# Building a spread that changes with depth

Boron ions shot into silicon through an opening in a mask also stray sideways, under the mask. Their mean squared sideways displacement, the *variance*, depends on depth. We can build this dependence from three terms, using averages from a simulation of 30 keV ions in amorphous silicon.

Each black line marks where the concentration falls to 1% of its value far inside the opening at the same depth. For a bell-shaped sideways spread, this distance is proportional to the square root of the variance.

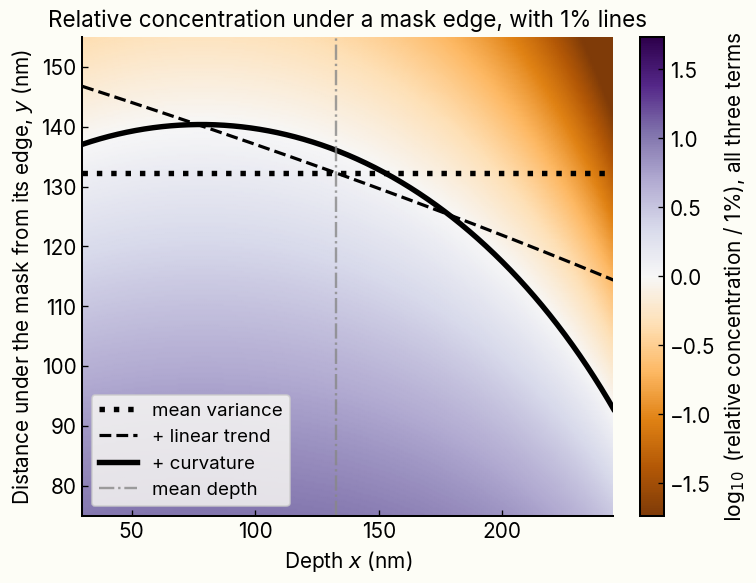

The dotted line uses one variance, the average over all ions. The dashed line adds a trend: deeper ions spread less. It pivots where the grey line marks the mean depth, leaving the average variance unchanged.

The solid line adds curvature, which must also leave that average unchanged. What it removes at both ends, it returns between its two crossings with the dashed line.

Now read the solid and dotted heights at the grey line. Their ratio, squared, puts the local variance about 6% above the average. The variance at the mean depth is not the mean variance.

The model sends boron too deep and too wide, so compare the lines rather than trust their absolute heights.